# Ion diameter and permittivity from the Debye–Hückel osmotic coefficient

## 1. Model and data

**Restricted primitive model.** The ions are hard spheres of one diameter $a$, with charges $z_+e$ and $z_-e$ and number densities $\rho_+$ and $\rho_-$. The total density is $\rho=\rho_++\rho_-$. The solvent is a continuum of relative permittivity $\varepsilon_r$, the same inside and outside the spheres and independent of $\rho$. Units are SI, and $\beta=1/k_BT$. Define

$$l_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon_r},\qquad \kappa^2=4\pi l_B\sum_j\rho_jz_j^2=4\pi l_B|z_+z_-|\rho,\qquad x=\kappa a. \tag{1}$$

The second form of $\kappa^2$ uses neutrality, $\rho_+z_+=\rho_-|z_-|$.

**Premises.** The mean potential around each ion obeys the linearised Poisson–Boltzmann equation. The electrostatic free energy $A_{\rm ex}$ is the work of charging all ions together (Debye charging). All results below hold within these premises.

**Observable.** The osmotic coefficient is $\phi=\beta P/\rho$, where $P=-\partial A/\partial V$ at fixed temperature and ion numbers. Let $\phi_0$ be its value for the same spheres without charge. The electrostatic lowering is

$$y=\phi_0-\phi .$$

For an ideal reference, $\phi_0=1$ and $y=1-\phi$.

**Data.** The readings below were made for this exercise, as a calculation with the charges on and off would yield them under these premises. They carry added scatter and are rounded to four decimals. The salt is 1:1, so $\rho=2N_Ac$ at molar concentration $c$, and $T$ = 298.15 K.

| $i$ | $c_i$ (mol/m³) | $y_i$ |
|---|---|---|
| 1 | 5 | 0.0242 |
| 2 | 10 | 0.0320 |
| 3 | 20 | 0.0423 |
| 4 | 40 | 0.0540 |
| 5 | 80 | 0.0666 |

The errors of the $y_i$ are taken as independent, with zero mean and standard deviation $u$ = 0.0002. Concentrations and temperature are taken as error-free until Section 7.

**Problem.** Find $a$ and $\varepsilon_r$, their uncertainties, and the electrostatic free energy per ion at $c_5$.

## 2. Forward problem

**Potential.** Let $\psi$ be the mean potential around an ion of valence $z_j$, in units of $k_BT/e$. No other ion centre lies at $r<a$. Hence $\nabla^2\psi=0$ for $0<r<a$, and $\nabla^2\psi=\kappa^2\psi$ for $r>a$. Require decay at infinity and continuity of $\psi$ and $\psi'$ at $r=a$:

$$\psi=\frac{z_jl_B}{r}-\frac{z_jl_B\kappa}{1+x}\quad(r<a),\qquad \psi=\frac{z_jl_B\,e^{-\kappa(r-a)}}{(1+x)\,r}\quad(r>a).$$

The constant term of the inner solution is the potential of the ionic atmosphere at the ion.

**Charging.** Scale every charge by $\lambda$, from 0 to 1, at fixed $T$, $V$ and ion numbers. Then $\kappa\to\lambda\kappa$, and the atmosphere potential is $-\lambda^2z_jl_B\kappa/(1+\lambda x)$. Multiply by $\rho_jz_j\,d\lambda$, sum over species and integrate:

$$f\equiv\frac{\beta A_{\rm ex}}{V}=-\frac{\kappa^3}{4\pi}\int_0^1\frac{\lambda^2\,d\lambda}{1+\lambda x}=-\frac{D(x)}{4\pi a^3},\qquad D(x)=\ln(1+x)-x+\frac{x^2}{2}. \tag{2}$$

**Pressure.** Since $x\propto\rho^{1/2}$ and $D'=x^2/(1+x)$,

$$\beta P_{\rm ex}=\rho\frac{\partial f}{\partial\rho}-f=-\frac{1}{4\pi a^3}\left[\frac{x^3}{2(1+x)}-D(x)\right].$$

Insert $x^3/(1+x)=x^2-x+1-1/(1+x)$ and use $y=-\beta P_{\rm ex}/\rho$:

$$y=\frac{\kappa^3\sigma(x)}{24\pi\rho}=\frac{|z_+z_-|\,l_B\kappa}{6}\,\sigma(x),\qquad \sigma(x)=\frac{3}{x^3}\left[1+x-\frac{1}{1+x}-2\ln(1+x)\right]. \tag{3}$$

**Properties of $\sigma$.** The bracket in (3) vanishes at $x=0$ and has the derivative $x^2/(1+x)^2$. Therefore

$$\sigma(x)=3\int_0^1\frac{v^2\,dv}{(1+xv)^2}. \tag{4}$$

So $\sigma=1-\tfrac32x+O(x^2)$ at small $x$, and $x^2\sigma\to3$ at large $x$. Define the logarithmic slope

$$s(x)=-\frac{d\ln\sigma}{d\ln x}=3-\frac{3}{(1+x)^2\sigma(x)}. \tag{5}$$

By (4), $(1+x)^2\sigma$ is a weighted mean of $[(1+x)/(1+xv)]^2$, which increases with $x$ for every $v<1$. Thus $(1+x)^2\sigma$ rises strictly from 1 to 3, and **$s$ rises strictly from 0 to 2**. At small $x$, $s\simeq\tfrac32x$.

## 3. Inversion of two readings

From here on $|z_+z_-|=1$. Put $b_i=\sqrt{c_i/c_1}$, so that $x_i=b_ix_1$. Equation (3) becomes

$$y_i=K\,h_i(x_1),\qquad h_i=b_i\,\sigma(b_ix_1),\qquad K=\frac{\kappa_1^3}{24\pi\rho_1}. \tag{6}$$

The unknowns are now an amplitude $K$ and a shape parameter $x_1$. They give the model parameters through

$$\kappa_1=(24\pi\rho_1K)^{1/3},\qquad a=\frac{x_1}{\kappa_1},\qquad l_B=\frac{\kappa_1^2}{4\pi\rho_1},\qquad \varepsilon_r=\frac{\beta e^2}{4\pi\varepsilon_0l_B}. \tag{7}$$

The ratio of the outer readings eliminates $K$:

$$\frac{y_5}{y_1}=b_5\,\frac{\sigma(b_5x_1)}{\sigma(x_1)}. \tag{8}$$

**Existence and uniqueness.** Write $s_i=s(x_i)$. The logarithmic derivative of the right side of (8) with respect to $x_1$ is $s_1-s_5$, which is negative. The right side tends to $b_5$ as $x_1\to0$ and to $1/b_5$ as $x_1\to\infty$. So (8) has one positive root if $1/b_5<y_5/y_1<b_5$, and none otherwise.

**Numbers.** Here $b_5=4$ and $y_5/y_1$ = 2.752, inside the allowed range. The root is $x_1$ = 0.1014. With $K=y_1/\sigma(x_1)$, equation (7) gives

- $a$ = 0.435 nm,
- $l_B$ = 0.720 nm,
- $\varepsilon_r$ = 77.9.

## 4. Errors of the two-reading solution

Errors are propagated to first order, and every ± denotes one standard deviation. Define

$$p=\delta\ln l_B=-\delta\ln\varepsilon_r,\qquad q=\delta\ln a,\qquad \eta_i=\frac{\delta y_i}{y_i}.$$

At fixed density, $y\propto l_B^{3/2}\sigma(x)$ and $x\propto a\,l_B^{1/2}$. Hence

$$\eta_i=\tfrac32\,p-s_i\,\xi,\qquad \xi=\delta\ln x=q+\tfrac12\,p. \tag{9}$$

Solve the pair $i=1,5$:

$$p=\frac{2\,(s_5\eta_1-s_1\eta_5)}{3\,(s_5-s_1)},\qquad q=\frac{(3-s_5)\,\eta_1-(3-s_1)\,\eta_5}{3\,(s_5-s_1)}. \tag{10}$$

Both errors are inversely proportional to $s_5-s_1$. The inversion becomes singular as the two concentrations merge.

At the solution, $s_1$ = 0.139 and $s_5$ = 0.448. The coefficients of $\eta_1$ and $-\eta_5$ in $q$ are 2.76 and 3.09. The $\eta_i$ are independent with standard deviations $u/y_i$, so their contributions add in quadrature:

- $a$ = (0.435 ± 0.011) nm,
- $\varepsilon_r$ = 77.9 ± 0.6.

Two readings fix two parameters and leave no residual with which to test the model.

## 5. Least squares on all five readings

Minimise

$$\chi^2=\frac{1}{u^2}\sum_i\,[y_i-Kh_i(x_1)]^2 .$$

The model is linear in $K$, and $dh_i/d\ln x_1=-s_ih_i$. The two stationarity conditions are therefore

$$K=\frac{\sum_iy_ih_i}{\sum_ih_i^2},\qquad \sum_i\,(y_i-Kh_i)\,h_is_i=0. \tag{11}$$

Substituting the first into the second leaves one equation for $x_1$. Its root at the minimum is $x_1$ = 0.09981, with $K$ = 0.02781. Equation (7) then gives $1/\kappa_1$ = 4.294 nm, $l_B$ = 0.7165 nm, $a$ = 0.4286 nm and $\varepsilon_r$ = 78.22.

The fitted values are $\hat y_i=Kh_i$:

| $i$ | $x_i$ | $\sigma(x_i)$ | $s_i$ | $\hat y_i$ | $(y_i-\hat y_i)/u$ |
|---|---|---|---|---|---|
| 1 | 0.0998 | 0.8664 | 0.137 | 0.02409 | 0.53 |
| 2 | 0.1411 | 0.8193 | 0.188 | 0.03222 | -1.10 |
| 3 | 0.1996 | 0.7592 | 0.254 | 0.04223 | 0.37 |
| 4 | 0.2823 | 0.6855 | 0.338 | 0.05392 | 0.40 |
| 5 | 0.3992 | 0.5991 | 0.442 | 0.06664 | -0.22 |

The minimum is $\chi^2$ = 1.83. For a linearised fit of two parameters to five readings with the stated errors, the mean of $\chi^2$ is $5-2=3$. The residuals are thus no larger than the stated errors account for.

The five readings are compared in the figure with the fitted curve (3), for $a$ = 0.4286 nm, and with the limiting law $y=l_B\kappa/6$ for point ions, both drawn against $c$ at $\varepsilon_r$ = 78.22 and $T$ = 298.15 K. The readings follow the fit, which lies below the limiting law by the factor $\sigma(x)$, equal to 0.87 at $c_1$ and 0.60 at $c_5$. The permittivity alone sets the limiting law at this temperature, and the widening gap between the curves carries the diameter.

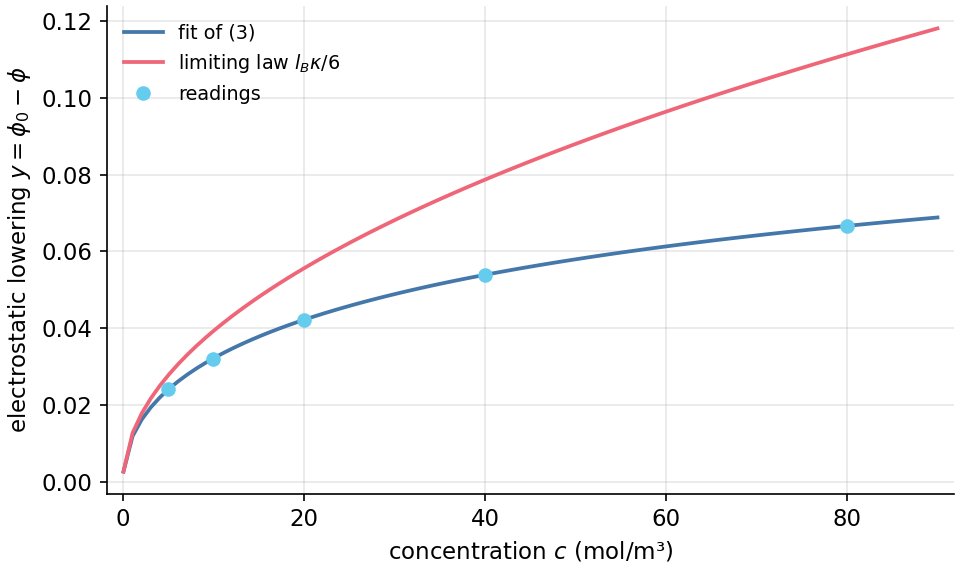

## 6. Errors of the fit

**Reduction to a straight line.** By (9), a small change of the parameters changes $\ln\hat y_i$ by a linear function of $s_i$. The response to data errors $\eta_i$ is then a weighted straight-line fit of $\eta_i$ against $s_i$. Its weights are $w_i=(\hat y_i/u)^2$, and $\operatorname{var}\eta_i=1/w_i$. Define

$$W=\sum_iw_i,\qquad \bar s=\frac1W\sum_iw_is_i,\qquad S^2=\frac1W\sum_iw_i(s_i-\bar s)^2 .$$

With $m=\tfrac32p-\bar s\,\xi$, the sum to be minimised is

$$\sum_iw_i\,[\eta_i-m+(s_i-\bar s)\,\xi]^2 .$$

The cross term between $m$ and $\xi$ vanishes, because $\sum_iw_i(s_i-\bar s)=0$. So

$$m=\frac1W\sum_iw_i\eta_i,\qquad \xi=-\frac{1}{WS^2}\sum_iw_i(s_i-\bar s)\,\eta_i .$$

Independence of the $\eta_i$ gives

$$\operatorname{var}m=\frac1W,\qquad \operatorname{var}\xi=\frac{1}{WS^2},\qquad \operatorname{cov}(m,\xi)=0. \tag{12}$$

**Back to the parameters.** Use $p=\tfrac23(m+\bar s\,\xi)$ and $q=\tfrac13[(3-\bar s)\,\xi-m]$:

$$\operatorname{var}p=\frac{4}{9W}\left[1+\frac{\bar s^2}{S^2}\right],\qquad \operatorname{var}q=\frac{1}{9W}\left[1+\frac{(3-\bar s)^2}{S^2}\right], \tag{13}$$

$$\operatorname{cov}(p,q)=\frac{2}{9W}\left[\frac{\bar s\,(3-\bar s)}{S^2}-1\right]. \tag{14}$$

**Numbers.** The fit has $W$ = 2.69 × 10⁵, $\bar s$ = 0.342 and $S$ = 0.100. The relative errors are 1.7 % for $a$ and 0.46 % for $\varepsilon_r$, both smaller than with two readings. The result is

- **$a$ = (0.4286 ± 0.0073) nm,**
- **$\varepsilon_r$ = 78.22 ± 0.36.**

The correlation coefficient of $p$ and $q$ is 0.95. Its sign follows the compensation in (9): a larger $l_B$ raises every $y_i$, and a larger $a$ lowers every $y_i$. The correlation of $a$ with $\varepsilon_r$ has the opposite sign.

**Known permittivity.** If $\varepsilon_r$ is supplied, then $p=0$ and $\eta_i=-s_iq$. The one-parameter fit has $\operatorname{var}q=1/\sum_iw_is_i^2=1/[W(S^2+\bar s^2)]$. At the same $w_i$ and $s_i$, the relative error of $a$ falls to 0.54 %.

**Dilution.** Multiply all concentrations by $\mu\to0$ at fixed $u$. Then $\hat y_i$ and $s_i$ both scale as $\mu^{1/2}$, so $W$, $\bar s^2$ and $S^2$ scale as $\mu$. By (13), the error of $\varepsilon_r$ grows as $\mu^{-1/2}$ and that of $a$ as $\mu^{-1}$. Dilution loses the diameter faster than the permittivity.

**Free energy.** From (2),

$$\delta\ln|f|=\gamma\,\xi-3q=m+(\gamma-3+\bar s)\,\xi,\qquad \gamma=\frac{xD'}{D}=\frac{x^3}{(1+x)\,D(x)}.$$

By (12),

$$\operatorname{var}\ln|f|=\frac1W\left[1+\frac{(\gamma-3+\bar s)^2}{S^2}\right]. \tag{15}$$

At $c_5$, $\gamma$ = 2.776, and the free energy per ion in units of $k_BT$ is

$f/\rho$ = -0.1719 ± 0.0005.

Its relative error, 0.30 %, is smaller than that of either parameter. Dropping the covariance (14) would overstate it as 0.74 %.

## 7. Systematic errors

**Common factor in the readings.** Let every $y_i$ be multiplied by $\Lambda$. In (11), $x_1$ is unchanged and $K\to\Lambda K$. By (7),

$$a\to\Lambda^{-1/3}a,\qquad \varepsilon_r\to\Lambda^{-2/3}\varepsilon_r .$$

The relative residuals are unchanged.

**Common factor in the concentrations.** Let every $c_i$ be recorded too large by a factor $\mu$. The $b_i$ are unchanged, and so are $x_1$, $K$ and $\chi^2$. By (7),

$$a\to\mu^{-1/3}a,\qquad \varepsilon_r\to\mu^{1/3}\varepsilon_r .$$

**Temperature.** The fit determines $a$ and $l_B$ without using $T$. A wrong temperature enters in the last step of (7), as $\delta\ln\varepsilon_r=-\delta\ln T$.

None of these three errors changes the relative residuals $(y_i-\hat y_i)/\hat y_i$.

**Wrong reference.** Take the hard-sphere virial series cut after its second coefficient, $\phi_0=1+\tfrac{2\pi}{3}\rho a^3$. Suppose $1-\phi$ is entered in place of $\phi_0-\phi$. The small-$x$ form of (3) gives

$$1-\phi=\frac{l_B\kappa}{6}-\pi l_B^2a\rho-\frac{2\pi}{3}a^3\rho+O(\rho^{3/2}).$$

The hard-core term has the same power of $\rho$ as the term that carries the diameter. Matching the terms in $\rho^{1/2}$ and $\rho$ to (3) leaves $l_B$ unchanged and gives the apparent diameter

$$a_{\rm app}=a\left[1+\frac23\left(\frac{a}{l_B}\right)^2\right]. \tag{16}$$

With the fitted parameters, this bias is 24 % at infinite dilution.

For the concentrations of the table, subtract $\tfrac{2\pi}{3}\rho_ia^3$ from each $y_i$, using the fitted $a$, and solve (11) again. The outcome is an apparent diameter of 0.80 nm, an apparent permittivity of 72.6 and $\chi^2$ = 57. The diameter has moved by more than ten standard deviations. Since $\chi^2$ is now several times its mean of 3, this error does show in the residuals.

## 8. Comparison with the generating values

The readings were made from (3) with the assumed model parameters $a$ = 0.425 nm and $\varepsilon_r$ = 78.4. After scatter and rounding, each reading lies within $u$ of its value from (3).

| Quantity | Two readings | Five readings | Generating value |
|---|---|---|---|
| $a$ (nm) | 0.435 ± 0.011 | 0.4286 ± 0.0073 | 0.425 |
| $\varepsilon_r$ | 77.9 ± 0.6 | 78.22 ± 0.36 | 78.4 |

The generating parameters give $f/\rho$ = -0.1716 at $c_5$. The five-reading fit recovers the model's diameter, permittivity and free energy per ion, each within one standard deviation.